**Comment 1: the model and the claim.** One Ni atom sits in the surface of a gold contact film, and one adsorbate orbital $|a\rangle$ with energy $\epsilon_a$ binds to it. This is a model system: the Ni $d$ orbital, broadened by the host, is assumed to act as a semi-elliptic band with centre $\epsilon_d$ and half-width $W$. The basis is orthonormal, the electrons are independent, both spins are equal, the temperature is zero and the Fermi level $E_F$ is fixed. With band energies $\epsilon_k$ and couplings $V_k$, define

$$\Delta(\epsilon)=\pi\sum_k|V_k|^2\delta(\epsilon-\epsilon_k)=D_0\sqrt{1-u^2},\qquad u=\frac{\epsilon-\epsilon_d}{W},\quad |u|<1,$$

and $\Delta=0$ for $|u|\ge1$. Integrating $\Delta/\pi$ gives the total squared coupling $V^2=\sum_k|V_k|^2=D_0W/2$, so $D_0=V^2/(W/2)$. The claim has three parts.

1. The level shift is $\Lambda=D_0u$ in the band and $\Lambda=D_0\,[u-\mathrm{sgn}(u)\sqrt{u^2-1}\,]$ outside it.
2. A bonding state splits off below the band if and only if $\epsilon_a<\epsilon_d-W+D_0$. An antibonding state splits off above it if and only if $\epsilon_a>\epsilon_d+W-D_0$.
3. The hybridisation energy is

$$E_{\rm hyb}=\frac{2}{\pi}\int_{-\infty}^{E_F}\delta(\epsilon)\,d\epsilon,\qquad \delta(\epsilon)=\eta(\epsilon)-\pi\,\theta(\epsilon_a-\epsilon).$$

Here $\theta$ is the unit step, and $\eta$ is the argument of $f+i\Delta$, taken between $0$ and $\pi$, with $f(\epsilon)=\epsilon-\epsilon_a-\Lambda(\epsilon)$. In the band, $\eta=\pi/2-\arctan(f/\Delta)$. Outside it, $\eta=\pi$ where $f<0$ and $\eta=0$ where $f>0$. The factor 2 counts spin. The energy $E_{\rm hyb}$ is the change of $\sum(\epsilon_j-E_F)$ over occupied states when the coupling is switched on.

## Route A: the resolvent

**Comment 2: where the shift comes from.** Eliminating the band amplitudes from the Schrödinger equation leaves $z-\epsilon_a-\Sigma(z)$ as the inverse Green function of the adsorbate orbital, with

$$\Sigma(z)=\sum_k\frac{|V_k|^2}{z-\epsilon_k}=\frac{D_0}{\pi}\int_{-1}^{1}\frac{\sqrt{1-t^2}}{\zeta-t}\,dt,\qquad \zeta=\frac{z-\epsilon_d}{W}.$$

To do the integral, consider $F(\zeta)=\zeta-\sqrt{\zeta-1}\sqrt{\zeta+1}$ with principal roots. It is analytic off the cut $[-1,1]$, bounded at the cut's ends, and falls off as $1/(2\zeta)$. Just above the cut, $F(t+i0)=t-i\sqrt{1-t^2}$; just below it, the value is the complex conjugate. Cauchy's formula, with the contour shrunk onto the cut, therefore gives

$$F(\zeta)=-\frac1\pi\int_{-1}^{1}\frac{\mathrm{Im}\,F(t+i0)}{\zeta-t}\,dt=\frac1\pi\int_{-1}^{1}\frac{\sqrt{1-t^2}}{\zeta-t}\,dt .$$

So $\Sigma=D_0F$. Writing $\Sigma(\epsilon+i0)=\Lambda-i\Delta$ gives $\Lambda=D_0u$ in the band. For real $|u|>1$ the product of roots equals $\mathrm{sgn}(u)\sqrt{u^2-1}$, which gives the outer form.

**Comment 3: why the conditions are sharp.** A split-off state is a zero of $f$ outside the band. There

$$f'(\epsilon)=1+\sum_k\frac{|V_k|^2}{(\epsilon-\epsilon_k)^2}>0,$$

so each side of the band holds at most one zero. Below the band, $f$ rises from $-\infty$ to its edge value. Since $\Lambda=-D_0$ at the lower edge, that value is $\epsilon_d-W-\epsilon_a+D_0$. A zero exists if and only if this is positive, which is the bonding condition. Above the band, $f$ rises to $+\infty$ from $\epsilon_d+W-\epsilon_a-D_0$. A zero exists if and only if this is negative, which is the antibonding condition.

**Comment 4: why a phase counts states.** For a finite set of band states, the Schur complement gives

$$\det(z-H)=\big[z-\epsilon_a-\Sigma(z)\big]\prod_k(z-\epsilon_k).$$

Just above the real axis, a factor $\epsilon-\epsilon_j$ has argument $\pi$ if $\epsilon_j>\epsilon$ and $0$ if $\epsilon_j<\epsilon$. The argument of the bracket is thus $\pi$ times the number of coupled states above $\epsilon$, less $\pi$ times the number of bare band states above $\epsilon$. The bracket has a positive imaginary part in the upper half plane, so its argument stays between $0$ and $\pi$. For a continuous band, keep a small distance from the real axis, make the levels dense, and then let the distance go to zero. The argument becomes $\eta(\epsilon)$. Because the coupled system has one state more in total, the number of states below $\epsilon$ exceeds that of the bare band by $1-\eta/\pi$ per spin.

**Comment 5: from the count to the energy.** If $N(\epsilon)$ states lie below $\epsilon$, then $\sum_{\rm occ}(\epsilon_j-E_F)=-\int_{-\infty}^{E_F}N\,d\epsilon$, since each occupied state contributes the length $E_F-\epsilon_j$ to the integral. The uncoupled orbital adds $\theta(\epsilon-\epsilon_a)$ to the band's count. Hence

$$E_{\rm hyb}=2\int_{-\infty}^{E_F}\Big[\theta(\epsilon-\epsilon_a)-1+\frac{\eta}{\pi}\Big]d\epsilon=\frac2\pi\int_{-\infty}^{E_F}\delta\,d\epsilon ,$$

which completes Route A.

## Route B: matching waves on a chain

**Comment 6: a chain that has this band.** Take sites $n=1,\dots,N$ with energy $\epsilon_d$ and hopping $W/2$ between neighbours. Site 1 stands for the Ni $d$ orbital and couples to the adsorbate with strength $V$. The bare chain has amplitudes $\sqrt{2/(N+1)}\,\sin kn$, energies $\epsilon=\epsilon_d+W\cos k$ and $k=m\pi/(N+1)$. The density of levels in energy is $(N+1)/(\pi W\sin k)$, so for large $N$

$$\Delta=\pi V^2\,\frac{2\sin^2k}{N+1}\,\frac{N+1}{\pi W\sin k}=\frac{V^2}{W/2}\sin k=D_0\sqrt{1-u^2}.$$

**Comment 7: split-off states as decaying waves.** Let $c_a$ be the adsorbate amplitude and try $c_n=Aq^n$ with real $0<|q|<1$ on a long chain. The inner sites give $\epsilon=\epsilon_d+\tfrac W2(q+1/q)$. Site 1 gives $Vc_a=AW/2$. The adsorbate equation $(\epsilon-\epsilon_a)c_a=VAq$ then becomes

$$\epsilon-\epsilon_a=\frac{V^2}{W/2}\,q=D_0q .$$

The shift is therefore $D_0q$. Solving $u=(q+1/q)/2$ for the root with $|q|<1$ gives $q=u-\mathrm{sgn}(u)\sqrt{u^2-1}$, the outer form of $\Lambda$. With $\alpha=(\epsilon_a-\epsilon_d)/W$ and $\beta=D_0/W$, the condition reads

$$h(q)=\frac12\Big(q+\frac1q\Big)-\beta q-\alpha=0 .$$

For $0<|q|<1$ the slope $h'=\tfrac12-\tfrac1{2q^2}-\beta$ is negative. On $(0,1)$, $h$ falls from $+\infty$ to $1-\beta-\alpha$, so one antibonding state exists if and only if $\alpha>1-\beta$. On $(-1,0)$, $h$ falls from $\beta-1-\alpha$ to $-\infty$, so one bonding state exists if and only if $\alpha<\beta-1$. These are the two conditions of the claim.

**Comment 8: the phase shift as a displaced wave.** In the band, set $c_n=A\sin(kn+\eta)$. Site 1 gives $Vc_a=\tfrac{AW}{2}\sin\eta$, and the adsorbate equation gives

$$(\epsilon-\epsilon_a)\sin\eta=D_0\sin(k+\eta)\quad\Rightarrow\quad \tan\eta=\frac{D_0\sin k}{\epsilon-\epsilon_a-D_0\cos k}.$$

The term beside $\epsilon_a$ is the in-band shift $D_0\cos k=D_0u$, and the numerator is $\Delta$. Choose $\eta$ between $0$ and $\pi$.

**Comment 9: the energy from displaced levels.** Exclude parameters exactly at a threshold. The chain's far end requires $k(N+1)+\eta=m\pi$, so level $m$ moves by $-\eta/(N+1)$ in $k$. Let $E_F$ lie in the band. For large $N$, the sum of the energy displacements of the occupied levels is, per spin,

$$\int_{k_F}^{\pi}\frac{N+1}{\pi}\Big(-\frac{\eta}{N+1}\Big)\frac{d\epsilon}{dk}\,dk=\frac1\pi\int_{\epsilon_d-W}^{E_F}\eta\,d\epsilon .$$

One further state enters at the bottom. It is the bonding state if there is one. Otherwise $\eta=\pi$ at the lower edge, and the state is the level $m=N+1$, which tends to the band edge. Call its energy $\epsilon_{\rm low}$. Levels entering or leaving at $E_F$ contribute nothing as $N\to\infty$, because their energy from $E_F$ vanishes. Subtracting the uncoupled orbital gives

$$E_{\rm hyb}=2\Big[\frac1\pi\int_{\epsilon_d-W}^{E_F}\eta\,d\epsilon+\epsilon_{\rm low}-E_F-\min(\epsilon_a-E_F,0)\Big].$$

Below the band, $\eta=\pi$ up to a bonding state and $0$ from there to the edge; without a bonding state, $\eta=\pi$ up to the edge. The bracket is therefore $\tfrac1\pi\int_{-\infty}^{E_F}\delta\,d\epsilon$.

If $E_F$ lies above the band, an antibonding state removes level $m=1$ from the upper edge. Its loss adds $E_F-(\epsilon_d+W)$, and an occupied antibonding state adds its own energy from $E_F$. Both terms are reproduced by $\eta=\pi$ between the edge and the antibonding state. If $E_F$ lies below the band, the same bookkeeping contains only the bonding state and the bare orbital. The formula thus holds for every position of $E_F$.

**Comment 10: a case without split-off states.** Let $\epsilon_a=\epsilon_d=E_F$ and $V=W/2$. The adsorbate is then one more chain site, $D_0=W/2$, and neither condition is met. The phase is $\eta=k$, and

$$E_{\rm hyb}=W\,\frac2\pi\int_{\pi/2}^{\pi}(k-\pi)\sin k\,dk=-W\,\frac2\pi.$$

This equals the energy per site of the half-filled chain, $\tfrac2\pi\int_{\pi/2}^{\pi}W\cos k\,dk$.

## The two-level limit

**Comment 11: closed energies.** Multiplying $h(q)=0$ by $2/q$ gives a quadratic for $1/q$. With $d=\epsilon_a-\epsilon_d$ and $Y=W/q$, its solutions are

$$Y_\pm=d\pm2\sqrt{V^2+d^2/4-W^2/4},\qquad \epsilon_\pm=\epsilon_d+\frac{Y_\pm}{2}+\frac{W^2}{2Y_\pm}.$$

The upper sign is the antibonding state and the lower sign the bonding state, each where its condition holds. Now let $W\to0$ at fixed $V\neq0$. Then $D_0$ grows without bound, both conditions are met for any $\epsilon_a$, and

$$\epsilon_\pm\to\frac{\epsilon_a+\epsilon_d}{2}\pm\frac S2,\qquad S=2\sqrt{V^2+d^2/4}.$$

These are the eigenvalues of the two-level matrix with diagonal $\epsilon_a,\epsilon_d$ and coupling $V$. Expanding to second order in $W$ gives the leading corrections

$$\delta\epsilon_+=\frac{S-d}{S(S+d)}\,\frac{W^2}{4},\qquad \delta\epsilon_-=-\frac{S+d}{S(S-d)}\,\frac{W^2}{4} .$$

A finite width pushes both states outward. For $d>0$ it moves the bonding state more.

**Comment 12: a filled $d$ band and an empty orbital.** Let $\epsilon_d+W<E_F<\epsilon_a$. The antibonding condition is then met, and $\epsilon_+>\epsilon_a$ because $\Lambda>0$ above the band. The trace of $H$ does not contain $V$, so $\delta$ integrates to zero over all energies. Above $E_F$, $\delta=\pi$ between $\epsilon_a$ and $\epsilon_+$ and zero elsewhere. Hence

$$E_{\rm hyb}=-2(\epsilon_+-\epsilon_a).$$

**Comment 13: numbers for the model.** Measure energies from $E_F=0$. The assumed parameters are $\epsilon_d=$ −1.2 eV, $\epsilon_a=$ 1.0 eV, $W=$ 0.3 eV and $V=$ 1.0 eV. They give $D_0=$ 6.67 eV. The bonding condition requires $\epsilon_a$ below 5.17 eV, and the antibonding condition requires it above −7.57 eV. Both are met.

| Quantity | Finite $W$ (eV) | Two-level limit (eV) |
|---|---:|---:|
| $\epsilon_-$ | -1.6384 | -1.5866 |
| $\epsilon_+$ | 1.3877 | 1.3866 |
| $E_{\rm hyb}$ | -0.7755 | -0.7732 |

In the two-level limit, $E_{\rm hyb}$ is also $2(\epsilon_--\epsilon_d)$. At finite width that expression gives -0.8768 eV. The difference from $E_{\rm hyb}$, 0.1013 eV, belongs to the states left in the band. Counting the bonding state alone therefore overstates the binding in this model.

The plot below shows $E_{\rm hyb}$ and the bonding-state expression $2(\epsilon_--\epsilon_d)$ against the half-width $W$, with $\epsilon_d=$ −1.2 eV, $\epsilon_a=$ 1.0 eV, $V=$ 1.0 eV and $E_F=0$ held fixed. The hybridisation energy stays close to its two-level limit, while the bonding-state expression falls further and further below it as the band widens.

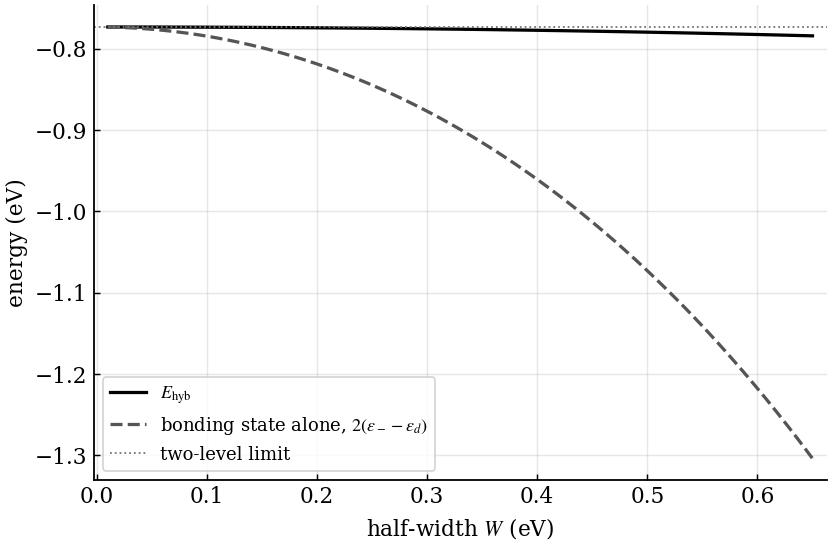

## What each route assumes

**Comment 14: shared premises.** Both routes use one adsorbate orbital, an orthonormal basis, independent electrons with equal spins, zero temperature, a fixed Fermi level and a semi-elliptic $\Delta$.

**Comment 15: Route A.** It assumes a dense band whose coupling enters through $\Delta$, and it takes the dense limit before approaching the real axis. The semi-elliptic form is used to evaluate $\Sigma$ and its edge values. The determinant count and the energy integral do not use that form.

**Comment 16: Route B.** It assumes that the band can be represented by a uniform chain with hopping $W/2$, coupled through its first site. The chain has the required $\Delta$, and a change of basis among band states leaves the spectrum unchanged. The route takes $N\to\infty$ and excludes exact thresholds in its level count. It needs neither a Green function nor a principal-value integral.